\section*{Variance of the Berry phase of a neutron spin in a noisy field}

\subsection*{Problem}

Stored ultracold neutrons are modelled as independent spins $1/2$ in a spatially uniform field. The magnetic moment is antiparallel to the spin and has the assumed magnitude $\mu=1.9\,\mu_N$, where $\mu_N$ is the nuclear magneton. With the Pauli matrices $\boldsymbol\sigma$, $\kappa=2\mu/\hbar$ and $\omega=2\pi/T$,
\begin{equation}
H=\frac{\hbar\kappa}{2}\,\boldsymbol\sigma\cdot\mathbf B(t),\qquad
\mathbf B(t)=\bigl(B\sin\theta\cos\omega t,\;B\sin\theta\sin\omega t,\;B\cos\theta+b(t)\bigr).
\end{equation}
The noise-free field circles a cone once in the time $T$. The noise $b(t)$, injected along the cone axis, has the ensemble averages
\begin{equation}
\langle b(t)\rangle=0,\qquad \langle b(t)\,b(t')\rangle=s^2e^{-G|t-t'|}.
\label{eq:noise}
\end{equation}
The data are $B=10\,\mu\mathrm{T}$, $\theta=\pi/3$, $s=0.2\,\mu\mathrm{T}$ and $G=50\,\mathrm{s^{-1}}$. The spin starts in the upper eigenstate. Work to first order in $b/B$, with $s\ll B$, and take the spin to follow the field adiabatically: $\omega$ and $G$ are small against the Larmor frequency $\omega_L=\kappa B$, and the probability of a noise-induced spin flip is small.

(a) Find the variances of the Berry phase $\gamma$ and the dynamical phase $\Phi$ after one cycle.

(b) Evaluate the standard deviations $\Delta\gamma$ and $\Delta\Phi$ for $T=100$, $400$ and $1600$ ms, and check the premises.

(c) Find the cycle time at which $\Delta\gamma=0.01$ rad.

\subsection*{Result}

The variances for the upper eigenstate are
\begin{align}
\operatorname{var}\gamma&=2\left(\frac{\pi s\sin^2\theta}{BTG}\right)^2\bigl(GT-1+e^{-GT}\bigr),\label{eq:vg}\\
\operatorname{var}\Phi&=2\left(\frac{\kappa s\cos\theta}{2G}\right)^2\bigl(GT-1+e^{-GT}\bigr).\label{eq:vd}
\end{align}
For $GT\gg1$ they become
\begin{equation}
\operatorname{var}\gamma\simeq\frac{2\pi^2s^2\sin^4\theta}{B^2GT},\qquad
\operatorname{var}\Phi\simeq\frac{\kappa^2s^2\cos^2\theta}{2G}\,T.
\label{eq:long}
\end{equation}
The first falls as $1/T$; the second, for $\cos\theta\ne0$, grows as $T$.

\subsection*{Solution}

\paragraph{(a) Derivation.}
Let $\vartheta(t)$ and $\varphi=\omega t$ be the polar and azimuthal angles of the instantaneous field. The eigenstate of energy $\hbar\kappa|\mathbf B|/2$ is
\begin{equation}
|+\rangle=\begin{pmatrix}\cos(\vartheta/2)\\ e^{i\varphi}\sin(\vartheta/2)\end{pmatrix},\qquad
i\langle+|\partial_\varphi|+\rangle=-\frac{1-\cos\vartheta}{2},\qquad
\langle+|\partial_\vartheta|+\rangle=0.
\end{equation}
By the adiabatic theorem it acquires the factor $e^{i(\gamma+\Phi)}$, with
\begin{equation}
\gamma=i\int\langle+|d|+\rangle=-\frac{\pi}{T}\int_0^T(1-\cos\vartheta)\,dt,\qquad
\Phi=-\frac{\kappa}{2}\int_0^T|\mathbf B|\,dt.
\label{eq:phases}
\end{equation}
If $b(T)\ne b(0)$, the path of the field direction is open. Its ends lie on one meridian, along which the connection vanishes, so closing the path along that meridian leaves $\gamma$ unchanged.

From $|\mathbf B|^2=B^2+2Bb\cos\theta+b^2$ and $\cos\vartheta=(B\cos\theta+b)/|\mathbf B|$, to first order,
\begin{equation}
|\mathbf B|=B+b\cos\theta,\qquad \cos\vartheta=\cos\theta+\frac{b}{B}\sin^2\theta.
\end{equation}
Both phases are therefore linear in the single random variable $X=\int_0^T b\,dt$:
\begin{equation}
\gamma=-\pi(1-\cos\theta)+\frac{\pi\sin^2\theta}{BT}\,X,\qquad
\Phi=-\frac{\omega_LT}{2}-\frac{\kappa\cos\theta}{2}\,X.
\label{eq:linear}
\end{equation}
Since $\langle X\rangle=0$, the means keep their noise-free values at this order. Equation~\eqref{eq:noise}, with $\tau=|t-t'|$, gives
\begin{equation}
\langle X^2\rangle=2s^2\int_0^T(T-\tau)\,e^{-G\tau}\,d\tau=\frac{2s^2}{G^2}\bigl(GT-1+e^{-GT}\bigr).
\label{eq:X}
\end{equation}
Multiplying by the squared coefficients of $X$ in \eqref{eq:linear} proves \eqref{eq:vg} and \eqref{eq:vd}. For $GT\gg1$, $\langle X^2\rangle\simeq2s^2T/G$, which proves \eqref{eq:long}. The opposite trends arise because $\gamma$ responds to the time average $X/T$ of the noise and $\Phi$ to its integral $X$.

\paragraph{(b) Numbers.}
Define
\begin{equation}
f(x)=\frac{2(x-1+e^{-x})}{x^2}=2\int_0^1(1-u)\,e^{-xu}\,du.
\label{eq:f}
\end{equation}
Then $\Delta\gamma=A\sqrt{f(GT)}$ and $\Delta\Phi=DT\sqrt{f(GT)}$, where $A=\pi(s/B)\sin^2\theta$ and $D=\kappa s|\cos\theta|/2$. The assumed moment gives $\kappa=182\,\mathrm{s^{-1}}\mu\mathrm{T}^{-1}$ and $\omega_L=1820\,\mathrm{s^{-1}}$. The mean Berry phase is $-\pi/2$, and
\begin{align}
A&=\frac{3\pi}{4}\,\frac{0.2\,\mu\mathrm{T}}{10\,\mu\mathrm{T}}=0.0471\ \mathrm{rad},\\
D&=\frac14\,\bigl(182\,\mathrm{s^{-1}}\mu\mathrm{T}^{-1}\bigr)\bigl(0.2\,\mu\mathrm{T}\bigr)=9.10\ \mathrm{rad\,s^{-1}}.
\end{align}
The model thus yields the following values, of which $\Delta\Phi$ depends on the assumed moment and $\Delta\gamma$ does not.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (ms) & $GT$ & $f(GT)$ & $\Delta\gamma$ (rad) & $\Delta\Phi$ (rad)\\
\hline
$100$ & $5$ & $0.321$ & $0.0267$ & $0.515$\\
$400$ & $20$ & $0.0950$ & $0.0145$ & $1.12$\\
$1600$ & $80$ & $0.0247$ & $0.00740$ & $2.29$\\
\hline
\end{tabular}
\end{center}

The last quadrupling of $T$ multiplies $\Delta\gamma$ by $0.510$ and $\Delta\Phi$ by $2.04$; the limiting factors from \eqref{eq:long} are $1/2$ and $2$.

In each row $\Delta\Phi$ exceeds $\Delta\gamma$, but the two phases can be separated. Replaying the same record $b(t)$ with $\varphi=-\omega t$ reverses $\gamma$ in \eqref{eq:phases} and preserves $\Phi$. Half the difference of the two total phases, each followed continuously, is then $\gamma$, with variance \eqref{eq:vg}.

The premises involve $s/B=0.0200$, $G/\omega_L=0.0275$ and, for the shortest cycle, $\omega/\omega_L=0.0345$. Spin flips are driven by the term $\hbar\kappa b\sigma_z/2$, whose matrix element between the noise-free eigenstates has modulus $\hbar\kappa|b|\sin\theta/2$. The Fourier transform of the correlation \eqref{eq:noise} at $\omega_L$ is $2s^2G/(G^2+\omega_L^2)$. For $GT\gg1$ and $\omega\ll\omega_L$, the golden rule then gives the flip probability
\begin{equation}
P=\frac{\kappa^2s^2\sin^2\theta}{2}\,\frac{GT}{G^2+\omega_L^2},
\end{equation}
provided $P\ll1$. For the longest cycle $P=0.0120$. All four small parameters lie below $1/20$.

\paragraph{(c) Required cycle time.}
The integral in \eqref{eq:f} shows that $f$ decreases monotonically from $1$ to $0$. The condition
\begin{equation}
f(GT)=\left(\frac{0.01\ \mathrm{rad}}{A}\right)^2=0.0450
\end{equation}
therefore has one root, found numerically as $GT=43.4$. The required cycle time is $T=868$ ms, at which the dynamical phase has the spread $\Delta\Phi=1.68$ rad.

The required cycle time can be read off the plot of $\Delta\gamma$ and $\Delta\Phi$ against $T$, drawn from \eqref{eq:vg} and \eqref{eq:vd} for $B=10\,\mu\mathrm{T}$, $\theta=\pi/3$, $s=0.2\,\mu\mathrm{T}$ and $G=50\,\mathrm{s^{-1}}$: the Berry-phase curve crosses $0.01$ rad at $T=868$ ms. Both curves approach the limits \eqref{eq:long} from below, with slopes $-1/2$ and $+1/2$ on the logarithmic axes. A longer cycle thus sharpens the Berry phase while it broadens the dynamical phase.

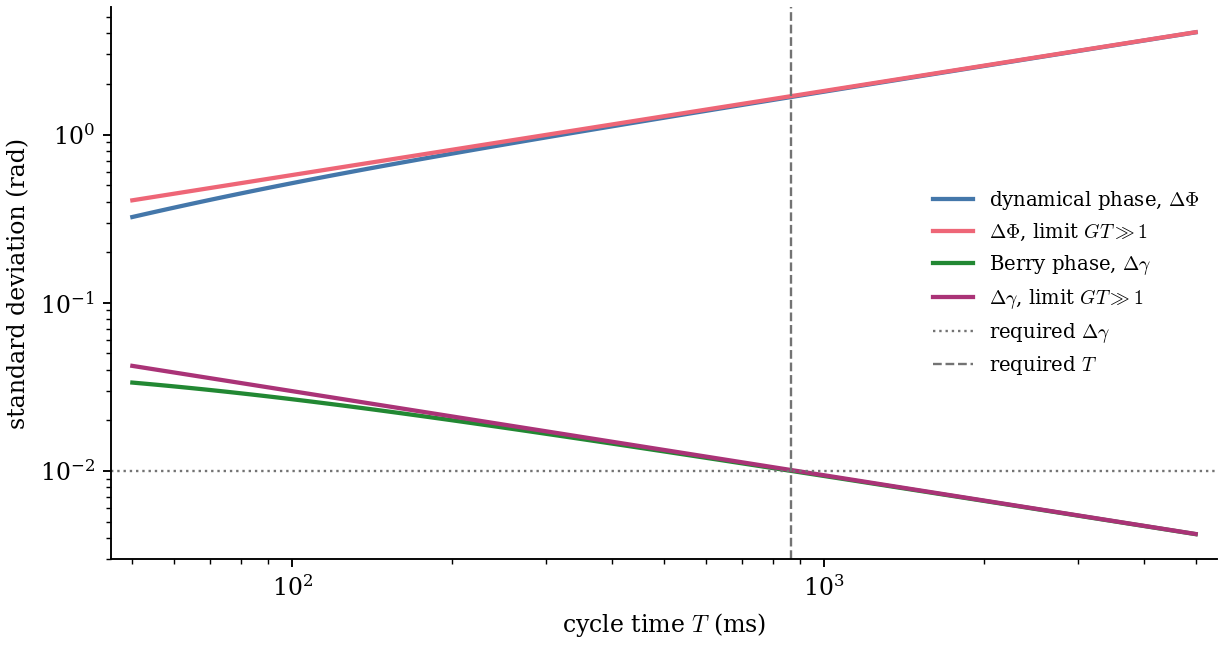

